\section{Truncation error and cost of tree codes}

\subsection{Error bound}
Let charges $q_i$ lie at radii $r_i\le a$, with $Q=\sum_i|q_i|$ and $k=1/(4\pi\epsilon_0)$. At $r>a$ the potential is
\begin{equation}
\phi=\frac{k}{r}\sum_{l=0}^{\infty}\sum_i q_i\left(\frac{r_i}{r}\right)^{l}P_l(\cos\gamma_i),
\end{equation}
where $\gamma_i$ is the angle between $\mathbf r_i$ and $\mathbf r$. Keeping $l\le p$ and using $|P_l|\le1$ bounds the remainder by a geometric series:
\begin{equation}\label{eq:bound}
|\phi-\phi_p|\le\frac{kQ}{r}\,\eta,\qquad \eta=\frac{x^{p+1}}{1-x},\qquad x=\frac ar .
\end{equation}
One charge at $r_i=a$, $\gamma_i=0$ attains it. At fixed $p$, with $\delta=1-x$,
\begin{equation}
\eta=\begin{cases}x^{p+1}[1+x+O(x^2)], & x\to0,\\ \delta^{-1}-(p+1)+O(\delta), & \delta\to0.\end{cases}
\end{equation}
For small $\delta$, $x^{p+1}=\exp[-(p+1)(\delta+\delta^2/2+\dots)]$, so exponential suppression sets in at $(p+1)\delta\sim1$. A tolerance $\eta\le\tau$ requires
\begin{equation}\label{eq:order}
p+1\ge\frac{\ln[\tau(1-x)]}{\ln x}.
\end{equation}

\subsection{Fast multipole cost}
Divide a uniformly filled cube into $n^3=8^L$ leaves of $s=N/n^3$ particles. Particles in identical or touching leaves interact directly, at unit cost per ordered pair. Each cell receives multipole-to-local translations from the non-touching children of its parent's neighbours, at most $6^3-3^3=189$. A translation couples two sets of $O(p^2)$ coefficients; we assume it costs $p^4$, with $p\ge1$.

An $n^3$ grid has $(3n-2)^3$ ordered near cell pairs and $I(n)=(6n-8)^3-(3n-2)^3$ translations. Summing over levels,
\begin{equation}
\begin{split}
C&=(3n-2)^3s^2+p^4\sum_{j=1}^{L}I(2^j)\\
&=27Ns\left[1-\frac2n+O(n^{-2})\right]+\frac{216\,p^4N}{s}\left[1-\frac5n+O(n^{-2})\right],
\end{split}
\end{equation}
where $216=189\times8/7$ includes the coarser levels. In the bulk limit $n\to\infty$, minimizing over continuous $s$ gives
\begin{equation}
s_*=2\sqrt2\,p^2,\qquad C_*=108\sqrt2\,p^2N,\qquad \frac{C}{C_*}=\frac12\left(\frac{s}{s_*}+\frac{s_*}{s}\right).
\end{equation}
Translations dominate for $s\ll s_*$, with relative correction $(s/s_*)^2$; direct pairs dominate for $s\gg s_*$, with correction $(s_*/s)^2$. Forming, shifting and evaluating expansions adds $O(p^2N)$ at $s_*$. The cost is therefore linear in $N$ and, by Eq.~\eqref{eq:order}, grows as $\ln^2(1/\tau)$ for $\tau\to0$.

Each leaf-level translation replaces $s^2$ pairs, so that level lowers $C$ when $s>p^2$. Translations first occur at $L=2$; the count $C$ of pairs and translations alone thus falls below the direct count $N^2$ for $N>64p^2$, and the integer $L$ minimizing $C$ then gives $p^2\le s\le8p^2$.

How does the quadratic cost of direct summation turn into a linear one? The figure shows the full count of pairs and translations, as $C/(p^2N)$ against $N/p^2$, for the direct sum and for fixed depths $L=2$, 3 and 4; in these variables the curves hold for every $p$. Any fixed depth eventually becomes quadratic again, but depth $L$ takes over as the cheapest at $N=8^Lp^2$, so the lowest cost per particle levels off, with the minima of successive curves approaching the bulk optimum from below.

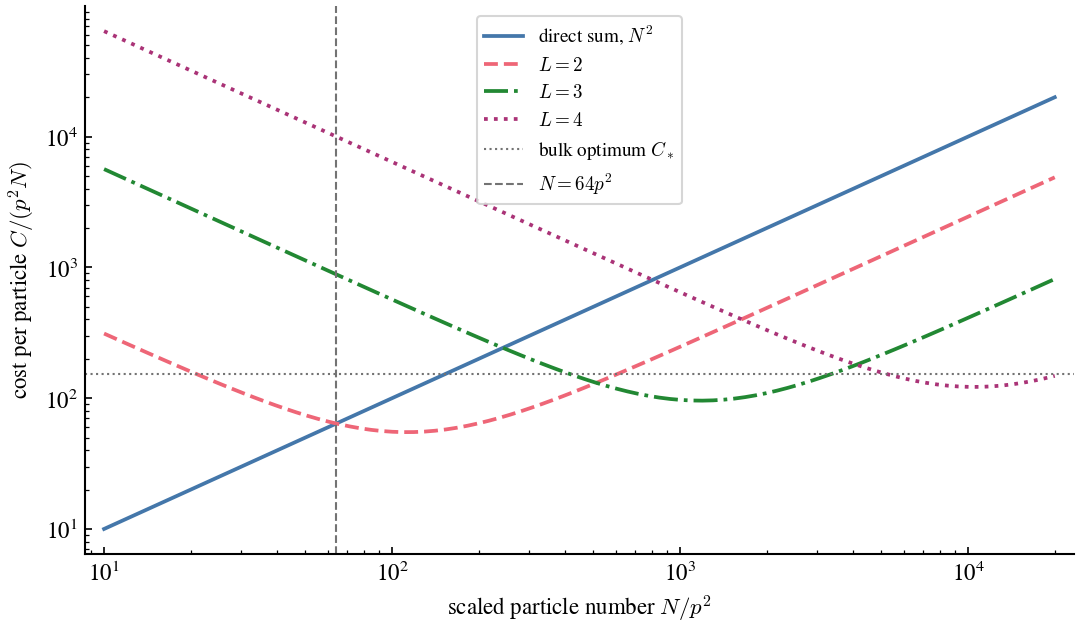

\subsection{Barnes--Hut cost}
Accept a cell of edge $h$ as a unit-cost monopole at distances $r>h/\theta$. For $\theta\ll1$, the accepted cells of one level fill the shell $h/\theta<r<2h/\theta$ and number $28\pi/(3\theta^3)$. Contributing edges run from the particle spacing to about $\theta$ times the system size, so
\begin{equation}
C_{\rm BH}\simeq\frac{28\pi}{3\theta^3}\,N\left[\log_8(N\theta^3)+O(1)\right],\qquad N\theta^3\gg1,
\end{equation}
crossing over to $N^2$ at $N\theta^3\sim1$. For like charges expanded about their centre of charge, the dipole vanishes and $x\le\sqrt3\,\theta$. Hence $\eta\le3\theta^2[1+\sqrt3\,\theta+O(\theta^2)]$, and the prefactor grows as $\tau^{-3/2}$.

\subsection{Trapped Ca$^+$ crystal}
Model ions of charge $e$ and mass $m=40$~amu as a uniform sphere of radius $R$ in an isotropic harmonic trap, with assumed $\omega/2\pi=500$~kHz. Force balance, $m\omega^2R=kNe^2/R^2$, gives $R=\ell N^{1/3}$, where $\ell=(ke^2/m\omega^2)^{1/3}=7.06~\mu$m. A bulk leaf has edge $h=\ell(4\pi s/3)^{1/3}$. At fixed $N$, $s$ and $p$, lengths scale as $\omega^{-2/3}$, potential errors as $\omega^{2/3}$, and operation counts are independent of $\omega$.

For a multipole expansion about the cell centre, $a=\sqrt3\,h/2$ and targets in non-touching cells have $r\ge3h/2$. To include the local expansion, truncate at total degree $p$ in source and target offsets: Eq.~\eqref{eq:bound} applies to their difference, with $a=\sqrt3\,h$ and centre distance $r\ge2h$. For $\tau=0.001$, the smallest distances give the following model values, with $\Delta\phi=kes_*\eta/r$ the error bound per source leaf. The first row bounds the multipole truncation alone: with the local expansion included, its order gives $\eta=0.86>\tau$. The second row meets the tolerance for the full scheme with translations, to which $s_*$ and $C_*$ refer.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Truncation & $x$ & $p$ & $s_*$ & $h$ ($\mu$m) & $\Delta\phi$ ($\mu$V) & $C_*/N$\\
\hline
Multipole & $1/\sqrt3$ & 14 & 554 & 93.5 & 3.6 & 29936\\
Multipole and local & $\sqrt3/2$ & 61 & 10525 & 249 & 30 & 568327\\
\hline
\end{tabular}
\end{center}